# Emergent flux quantum and topological Hall resistivity

An electron whose spin follows a magnetisation direction $\mathbf m(x,y)$ with nonzero $\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)$ moves as if in an additional magnetic field. This page derives that field, its flux per skyrmion and the resulting Hall resistivity, and evaluates the result for a model of an FeGe film.

## Premises and conventions

- The electron charge is $-e$ with $e>0$, and $\hbar=h/2\pi$.
- The film normal is $z$. The unit vector $\mathbf m(x,y)$ is the direction of the magnetisation. It is smooth, static and uniform through the thickness.
- The carriers have a parabolic band of mass $m_*$ and an exchange coupling to $\mathbf m$. Spin-orbit coupling and the Zeeman energy of the carriers are left out.
- The magnetic moment of a carrier is opposite to its spin $\hbar\boldsymbol\sigma/2$. With $J>0$, the Hamiltonian

$$H=\frac{\mathbf p^2}{2m_*}+J\,\boldsymbol\sigma\cdot\mathbf m(x,y)$$

therefore favours carrier moments along $\mathbf m$.

- The index $s=\pm1$ is the eigenvalue of $\boldsymbol\sigma\cdot\mathbf m$. The lower band, $s=-1$, is the majority band.
- The resistivity tensor is defined by $E_i=\sum_j\rho_{ij}j_j$. The ordinary Hall coefficient $R_0$ is defined by $\rho_{yx}=R_0B$, with $B$ the applied field along $+z$.

## Step 1: rotate to the local spin axis

Write $\mathbf m=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$. The local eigenstates of $\boldsymbol\sigma\cdot\mathbf m$ are

$$|+\rangle=\begin{pmatrix}\cos\frac\theta2\\ e^{i\varphi}\sin\frac\theta2\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-e^{-i\varphi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

The matrix $U$ with these columns is unitary and satisfies $U^\dagger(\boldsymbol\sigma\cdot\mathbf m)U=\sigma_z$. Since $\mathbf p=-i\hbar\nabla$ also acts on $U$,

$$U^\dagger\mathbf pU=\mathbf p-i\hbar\,U^\dagger\nabla U\equiv\mathbf p+e\hat{\mathbf A},$$

$$U^\dagger HU=\frac{(\mathbf p+e\hat{\mathbf A})^2}{2m_*}+J\sigma_z .$$

The combination $\mathbf p+e\hat{\mathbf A}$ is the kinetic momentum of a charge $-e$ in a vector potential, here a $2\times2$ matrix.

## Step 2: adiabatic projection

The off-diagonal elements of $\hat{\mathbf A}$ mix the two bands, which are separated by $2J$. Direct differentiation gives

$$\langle-|\partial_i+\rangle=\frac{e^{i\varphi}}2\left(\partial_i\theta+i\sin\theta\,\partial_i\varphi\right),$$

$$|\langle-|\partial_i+\rangle|^2=\tfrac14|\partial_i\mathbf m|^2 .$$

For a carrier of wavenumber $k$ moving along a direction in which $\mathbf m$ turns at the rate $q$, the mixing energy is $(\hbar k/m_*)(\hbar q/2)$. The adiabatic premise is that this is small compared with $2J$:

$$\eta=\frac{\hbar^2kq/2m_*}{2J}\ll1 .$$

Transitions between the bands are then dropped. Projecting the square of the kinetic momentum on band $s$ leaves

$$H_s=\frac{(\mathbf p+e\mathbf A^s)^2}{2m_*}+\frac{\hbar^2}{8m_*}\sum_{i=x,y}|\partial_i\mathbf m|^2+sJ .$$

The middle term comes from the product of two off-diagonal elements. It is a scalar potential, equal for both bands. Its average shifts both bands alike; its spatial variation is neglected as a premise of the transport model.

The diagonal elements are $\langle s|\partial_is\rangle=is\sin^2(\theta/2)\,\partial_i\varphi$. Hence

$$A_i^s=-\frac{i\hbar}{e}\langle s|\partial_is\rangle=s\,\frac{\hbar}{2e}(1-\cos\theta)\,\partial_i\varphi .$$

## Step 3: the emergent field

In the curl, the mixed second derivatives of $\varphi$ cancel:

$$b_z^s=\partial_xA_y^s-\partial_yA_x^s
=s\,\frac{\hbar}{2e}\sin\theta\,(\partial_x\theta\,\partial_y\varphi-\partial_y\theta\,\partial_x\varphi).$$

To express this through $\mathbf m$, use the unit vectors of the spherical coordinates, for which $\partial_i\mathbf m=\partial_i\theta\,\mathbf e_\theta+\sin\theta\,\partial_i\varphi\,\mathbf e_\varphi$ and $\mathbf e_\theta\times\mathbf e_\varphi=\mathbf m$. Therefore

$$\boxed{\,b_z^s=s\,\frac{\hbar}{2e}\,\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,}$$

The field is opposite for the two bands. The majority band has $s=-1$ and sees the negative sign.

The potential $\mathbf A^s$ is singular where $\theta=\pi$, because $\varphi$ is undefined there. Multiplying $|s\rangle$ by the single-valued phase $e^{-is\varphi}$ gives the potential $-s(\hbar/2e)(1+\cos\theta)\nabla\varphi$ instead. It is regular at $\theta=\pi$ and has the same curl around that point. The boxed field, which contains $\mathbf m$ but no gauge choice, thus holds there too.

## Step 4: flux per skyrmion

Define the winding number of a cell by

$$N=\frac1{4\pi}\int_{\rm cell}\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,dx\,dy .$$

For a smooth $\mathbf m$ that is periodic from cell to cell, $N$ is the degree of a map from a torus to a sphere and hence an integer. Integrating the boxed field gives

$$\Phi^s=s\,\frac{\hbar}{2e}\,4\pi N=s\,\frac heN .$$

The emergent flux quantum is therefore $h/e$ per unit of winding. The corresponding phase of a charge $e$ is $e(h/e)/\hbar=2\pi$.

For the sign, take a core pointing along $-z$ in surroundings along $+z$. Let $r$ and $\alpha$ be the polar coordinates in the film, with $\theta=\Theta(r)$, $\varphi=\alpha+\gamma$, $\Theta(0)=\pi$ and $\Theta(r)=0$ for $r\ge r_0$. Here $\gamma$ is a constant and the disk of radius $r_0$ lies within the cell. Then

$$N=\frac1{4\pi}\int_0^{2\pi}d\alpha\int_0^{r_0}\sin\Theta\,\Theta'\,dr
=\frac12\left[-\cos\Theta\right]_0^{r_0}=-1 .$$

A smooth deformation that preserves $|\mathbf m|=1$ and the periodicity cannot change this integer. The lattice considered below is of this class, so its majority carriers see $+h/e$ per cell.

## Step 5: hexagonal lattice

Let $\lambda$ be defined by the length $2\pi/\lambda$ of the shortest reciprocal lattice vectors. It is the spacing of adjacent skyrmion rows, not the distance between neighbouring cores. Two such reciprocal vectors at $60^\circ$ span the area

$$\left(\frac{2\pi}{\lambda}\right)^2\frac{\sqrt3}{2}.$$

The area of the real-space cell is $(2\pi)^2$ divided by this value:

$$A_c=\frac{2\lambda^2}{\sqrt3}.$$

The distance between neighbouring cores is correspondingly $2\lambda/\sqrt3$. With $N=-1$, the average field seen by the majority band is

$$\boxed{\,B_{\rm eff}=\frac{h}{eA_c}=\frac he\,\frac{\sqrt3}{2\lambda^2}\,}$$

and the minority band sees $-B_{\rm eff}$.

## Step 6: Hall resistivity of two spin channels

Each channel is taken to respond to the cell average of its emergent field. The channels conduct in parallel, without spin-flip scattering. Their total fields along $z$ are

$$B_-=B+B_{\rm eff},\qquad B_+=B-B_{\rm eff}.$$

Let channel $s$ have density $n_s$, scattering time $\tau_s$ and mobility $\mu_s=e\tau_s/m_*$. The steady-state Drude equation is

$$\frac{\mathbf v_s}{\mu_s}=-(\mathbf E+\mathbf v_s\times B_s\hat{\mathbf z}).$$

For $\mu_s|B_s|\ll1$, solve it to first order in $B_s$. With $\mathbf E$ along $x$,

$$v_{s,x}=-\mu_sE_x,\qquad v_{s,y}=\mu_sv_{s,x}B_s=-\mu_s^2B_sE_x .$$

The current density is $-en_s\mathbf v_s$, so adding the channels yields

$$\sigma_{xx}=e\sum_sn_s\mu_s,\qquad \sigma_{yx}=e\sum_sn_s\mu_s^2B_s .$$

Inverting the conductivity tensor to the same order gives

$$\rho_{yx}=-\frac{\sigma_{yx}}{\sigma_{xx}^2}
=-\frac{\sum_sn_s\mu_s^2B_s}{e\left(\sum_sn_s\mu_s\right)^2}.$$

In the simple-band limit both mobilities are equal and cancel. With $n=n_-+n_+$ and the carrier polarisation $P=(n_--n_+)/n$,

$$\rho_{yx}=R_0(B+PB_{\rm eff}),\qquad R_0=-\frac1{ne}.$$

The term that remains at $B_{\rm eff}\ne0$ when the ordinary part $R_0B$ is subtracted is the topological Hall resistivity:

$$\boxed{\,\rho_{yx}^{\rm top}=P\,R_0\,B_{\rm eff}\,}$$

The factor $P$ appears because the two bands are deflected by opposite emergent fields. At $P=0$ their contributions cancel. Since $\rho_{xy}=-\rho_{yx}$, the same relation holds for $\rho_{xy}$ if $R_0$ is also defined from $\rho_{xy}$.

For unequal mobilities, the general expression keeps the form $\rho_{yx}^{\rm top}=P_HR_0B_{\rm eff}$ with

$$P_H=\frac{n_-\mu_-^2-n_+\mu_+^2}{n_-\mu_-^2+n_+\mu_+^2},$$

$$R_0=-\frac{n_-\mu_-^2+n_+\mu_+^2}{e(n_-\mu_-+n_+\mu_+)^2}.$$

Thus $P$ is the density polarisation in the simple-band limit, whereas $P_H$ weights each density by the square of its mobility.

## Illustration: model of an FeGe film

The cubic lattice constant of B20 FeGe is $a=$ 4.6995 Å at 295 K (compiled value, H. Wilhelm 2007). The film is assigned this lattice constant. The remaining parameters are assumed: a row spacing $\lambda=$ 70 nm, 1 conduction electron per cubic cell, and a polarisation $P=$ 0.2. Both bands have the same mass and mobility. The skyrmions have cores along $-z$ in surroundings along $+z$.

**Field.** The flux quantum is $h/e=$ 4140 T nm², and the cell area is $A_c=$ 5660 nm². Their ratio is

$B_{\rm eff}=$ 0.731 T.

**Hall coefficient.** The carrier density is $n=1/a^3=$ 9.63 × 10²¹ cm⁻³, which gives

$R_0=-1/(ne)=$ −6.48 × 10⁻¹⁰ m³/C.

**Adiabatic premise.** At zero temperature, each parabolic band is filled up to $k_s=(6\pi^2n_s)^{1/3}$, with $n_\mp=n(1\pm P)/2$. Equal Fermi energies in the two bands require

$$2J=\frac{\hbar^2(k_-^2-k_+^2)}{2m_*}.$$

For majority carriers at the Fermi energy and a rotation rate $q=2\pi/\lambda$, the mass cancels in the ratio of Step 2:

$$\eta=\frac{k_-q}{k_-^2-k_+^2}.$$

Its value is 0.054, below one tenth, so the mixing energy is small compared with the band separation in this model.

**Result.** The topological Hall resistivity of the model film is

$\rho_{yx}^{\rm top}=PR_0B_{\rm eff}=$ −9.47 × 10⁻¹¹ Ω m.

It has the sign of $R_0$, because $P$ and $B_{\rm eff}$ are positive. At fixed $P$ and $n$, halving $\lambda$ multiplies its magnitude by four, since each skyrmion carries the same flux through a quarter of the area.

All three curves rise towards zero as the row spacing $\lambda$ grows, steeply at first and then ever more slowly. They show $\rho_{yx}^{\rm top}$ for $P=$ 0.2, 0.4 and 0.6 at the fixed carrier density $n=$ 9.63 × 10²¹ cm⁻³, and the vertical line marks the row spacing of the model film. At any given spacing, a larger polarisation gives a proportionally larger magnitude.

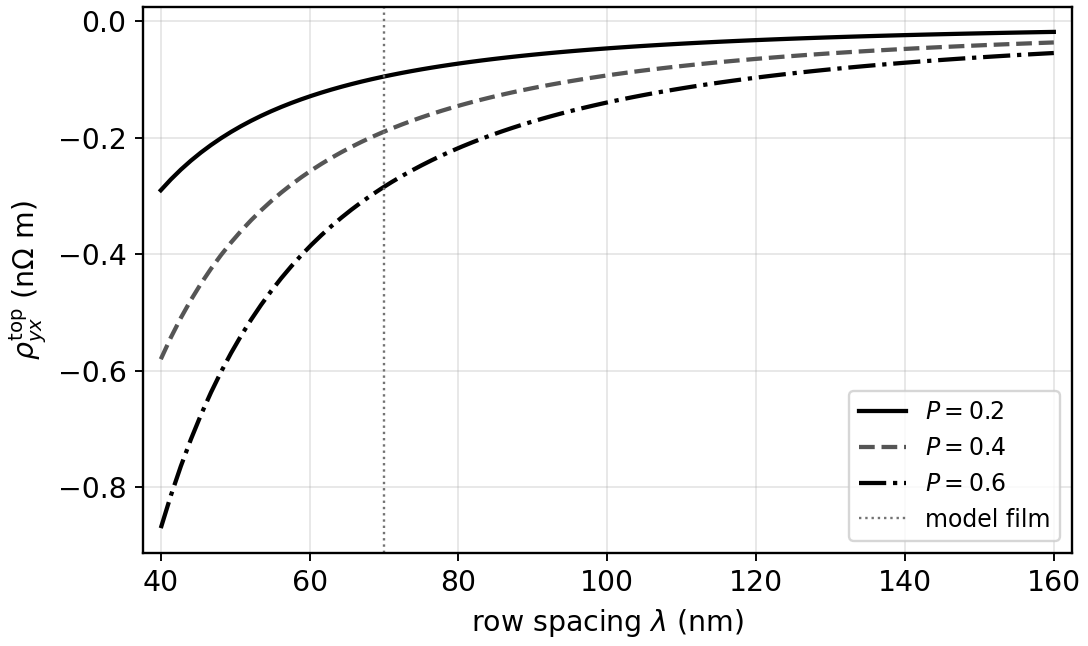

